# Average switching resistance of a saturated transistor: limits and scaling

**Student:** A saturated transistor is nearly a current source. How can it have a switching resistance?

**Lecturer:** By a definition, once the premises are fixed. An inverter's input steps from 0 to $V_{DD}$, the pMOS turns off at once, and the nMOS discharges a constant capacitance $C$ to ground. While the output $V$ falls from $V_{DD}$ to $V_{DD}/2$, the nMOS stays saturated and carries

$$I=I_{DSAT}(1+\lambda V).$$

Here $\lambda\ge0$ is the channel-length modulation coefficient and $I_{DSAT}$ is the current extrapolated to $V=0$. We average $V/I$ uniformly in voltage:

$$R_{eq}=\frac{2}{V_{DD}}\int_{V_{DD}/2}^{V_{DD}}\frac{V\,dV}{I_{DSAT}(1+\lambda V)}.$$

**Student:** Why integrate? Dimensions should settle it.

**Lecturer:** They settle it up to one function. The parameters $V_{DD}$, $I_{DSAT}$ and $\lambda$ involve two independent dimensions, voltage and current, leaving one dimensionless group. Hence

$$R_{eq}=R_0f(x),\qquad R_0=\frac{V_{DD}}{I_{DSAT}},\qquad x=\lambda V_{DD}.$$

Put $u=V/V_{DD}$ and use $u/(1+xu)=[1-1/(1+xu)]/x$:

$$f(x)=2\int_{1/2}^{1}\frac{u\,du}{1+xu}=\frac1x-\frac{2}{x^2}\ln\frac{1+x}{1+x/2}.$$

## Weak and strong modulation

**Student:** That looks singular at $x=0$.

**Lecturer:** The poles cancel. Split the integrand as

$$\frac{u}{1+xu}=u-xu^2+\frac{x^2u^3}{1+xu}.$$

The means of $u$, $u^2$ and $u^3$ over the swing are $3/4$, $7/12$ and $15/32$. So $f=3/4-7x/12+O(x^2)$, and to first order in $\lambda V_{DD}$

$$\boxed{R_{eq}\approx\frac34\,\frac{V_{DD}}{I_{DSAT}}\left(1-\frac79\lambda V_{DD}\right).}$$

**Student:** Your resistance turns negative beyond $x=9/7$.

**Lecturer:** The truncation does, because it drops a positive remainder. Since $1/(1+xu)$ lies between $1/(1+x)$ and 1,

$$\frac{15x^2}{32(1+x)}\le f-\frac34\left(1-\frac79x\right)\le\frac{15x^2}{32}.$$

The remainder grows with $x$ while $f$ falls, so the relative shortfall rises steadily. It reaches 5% at $x$ = 0.284.

**Student:** I would have used the output resistance, $r_o=(dI/dV)^{-1}=R_0/x$.

**Lecturer:** That is the opposite limit. For $x\gg1$ the logarithm tends to $\ln2$, giving

$$R_{eq}=r_o\left[1-\frac{2\ln2}{x}+O(x^{-2})\right].$$

The term proportional to $V$ then dominates the current, and the transistor acts as a resistor. The two asymptotes, $f=3/4$ and $f=1/x$, cross at $x=4/3$. There $f$ = 0.371, about half of either asymptote.

## From resistance to delay

**Student:** You averaged over voltage, but delay is a time. Why should $t_{RC}=R_{eq}C\ln2$, the half-swing time of a resistor, apply?

**Lecturer:** Compare it with the solution of $C\,dV/dt=-I$. The time to reach $V_{DD}/2$ is

$$t_p=R_0C\,g(x),\qquad g(x)=\int_{1/2}^{1}\frac{du}{1+xu}=\frac1x\ln\frac{1+x}{1+x/2}.$$

Its limits are

$$g\approx\frac12\left(1-\frac34x\right)\quad(x\ll1),\qquad g\approx\frac{\ln2}{x}\left(1-\frac{1}{x\ln2}\right)\quad(x\gg1).$$

Dividing the expansions, the ratio $\rho=t_{RC}/t_p=(f/g)\ln2$ becomes

$$\rho\approx\frac{3\ln2}{2}\left(1-\frac{x}{36}\right)\quad(x\ll1),\qquad \rho\approx1+\frac1x\left(\frac1{\ln2}-2\ln2\right)\quad(x\gg1).$$

**Student:** Two limits prove nothing about the middle.

**Lecturer:** Then write $\rho=2\langle u\rangle\ln2$, where $\langle u\rangle$ is the mean of $u$ over the swing with weight $1/(1+xu)$. By Chebyshev's integral inequality, multiplying a weight by an increasing function raises this mean, and multiplying by a decreasing one lowers it. Our weight does not increase with $u$, so $\langle u\rangle\le3/4$. It also equals $1/u$ times the increasing function $u/(1+xu)$, so $\langle u\rangle$ is at least the mean with weight $1/u$, which is $1/(2\ln2)$. Therefore

$$1\le\rho\le\tfrac32\ln2$$

for every $x\ge0$. Under our premises $t_{RC}$ overestimates the delay by at most 4.0%.

## Supply scaling

**Student:** With $V_{DD}$ in the numerator, lowering the supply should lower the resistance.

**Lecturer:** The supply also drives the gate. For $V_{DD}>V_T$, assume the model

$$I_{DSAT}=kV_m\left(V_{DD}-V_T-\frac{V_m}{2}\right),\qquad V_m=\min(V_{DD}-V_T,\,V_s),$$

with saturation for $V\ge V_m$. The gain factor $k$, threshold $V_T$, velocity-saturation voltage $V_s$ and $\lambda$ are taken independent of supply. Assume also $V_s\le V_T$. Adding $V_m\le V_T$ to $V_m\le V_{DD}-V_T$ gives $V_m\le V_{DD}/2$, so saturation holds throughout the swing.

For an overdrive $\delta=V_{DD}-V_T$ below $V_s$,

$$R_0=\frac{2V_T}{k\delta^2}\left(1+\frac{\delta}{V_T}\right).$$

Since $f$ stays finite, the model's $R_{eq}$ diverges as $\delta^{-2}$ at threshold. Above $V_{DD}=V_T+V_s$, with $V_*=V_T+V_s/2$,

$$R_0=\frac{1}{kV_s}\,\frac{1}{1-V_*/V_{DD}}.$$

This falls toward $1/(kV_s)$. The excess over that floor equals the floor itself at the crossover $V_{DD}=2V_*$.

**Student:** So extra supply eventually buys nothing?

**Lecturer:** In the window $V_*\ll V_{DD}\ll1/\lambda$, if it exists, there is a plateau:

$$R_{eq}\approx\frac{3}{4kV_s}\left(1+\frac{V_*}{V_{DD}}-\frac79\lambda V_{DD}\right).$$

Both corrections make the resistance fall with rising supply. Far beyond both $2V_*$ and the second crossover, $V_{DD}=4/(3\lambda)$, the model gives $R_{eq}\approx1/(\lambda kV_sV_{DD})$. Along this whole velocity-saturated branch,

$$\frac{d\ln R_{eq}}{d\ln V_{DD}}=-\frac{V_*}{V_{DD}-V_*}+\frac{xf'(x)}{f(x)}.$$

## A standard-cell inverter

**Student:** Where does a 130 nm cell driving 20 fF at 1.2 V sit?

**Lecturer:** Take a model cell with assumed parameters $k$ = 1 mA/V², $V_T$ = 0.35 V, $V_s$ = 0.3 V and $\lambda$ = 0.2 V⁻¹. Add an assumed self-capacitance $C_d$ = 1 fF to the load $C_L$, so $C$ = 21 fF. The following numbers belong to this model.

The current branches meet at 0.650 V, and the supply crossovers lie at 1 V and 6.67 V. Our supply is between those crossovers, with a logarithmic slope of −0.870.

We have $R_0$ = 5.71 kΩ and $x$ = 0.240. The full average is 3.61 kΩ, against 4.29 kΩ at zeroth order and 3.49 kΩ at first order. Your $r_o$ is 23.8 kΩ, or 6.59 times the average. Changing the supply gives:

| $V_{DD}$ (V) | $I_{DSAT}$ (mA) | $x$ | $R_{eq}$ (kΩ) | $t_p$ (ps) |
|---|---|---|---|---|
| 0.5 | 0.0112 | 0.100 | 30.9 | 434 |
| 0.8 | 0.0900 | 0.160 | 5.93 | 83.4 |
| 1.2 | 0.210 | 0.240 | 3.61 | 50.9 |
| 1.5 | 0.300 | 0.300 | 3.04 | 42.9 |

**Student:** At 1.2 V the first-order resistance gives $t_{RC}$ = 50.7 ps, and the full average gives 52.6 ps. The truncated formula is closer to $t_p$!

**Lecturer:** Two errors nearly cancel there. The resistor picture raises the delay by 3.38%, and truncation lowers the resistance by 3.56%. The first error is bounded, while the second keeps growing with $x$, so the cancellation does not persist.

The first-order curve drops ever further below the full average at high supply, falling 5% short at 1.42 V, in this plot of $R_{eq}$ against $V_{DD}$ for our model cell with $k$, $V_T$, $V_s$ and $\lambda$ held fixed. All three curves climb steeply toward threshold and flatten beyond $2V_*$ = 1 V. The zeroth-order curve stays above $3/(4kV_s)$ = 2.50 kΩ, while channel-length modulation carries the full average below that level.

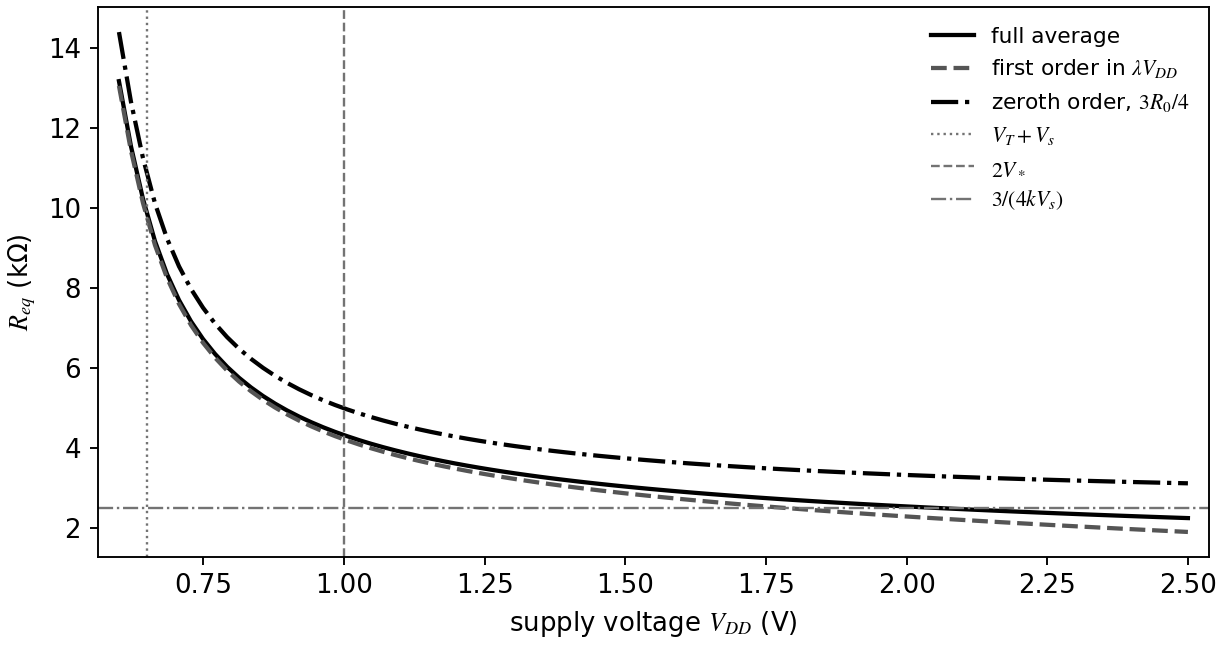

## Width and load

**Student:** Then I will widen the transistors until the delay vanishes.

**Lecturer:** Multiply the widths by $s$, assuming that $k$ and $C_d$ grow in proportion while $\lambda$, $V_T$ and $V_s$ stay fixed. Then $x$ is unchanged and $R_{eq}$ falls as $1/s$. With $R_0$ and $C_d$ denoting the original values,

$$t_p(s)=R_0\,g(x)\left(\frac{C_L}{s}+C_d\right).$$

For $s\ll C_L/C_d$ the delay falls as $1/s$, with relative correction $sC_d/C_L$. For $s\gg C_L/C_d$ it approaches the floor $R_0gC_d$, with relative correction $C_L/(sC_d)$. In our model that floor is 2.42 ps. The crossover lies at $s$ = 20, where the cell's own capacitance equals its load and the delay is twice the floor.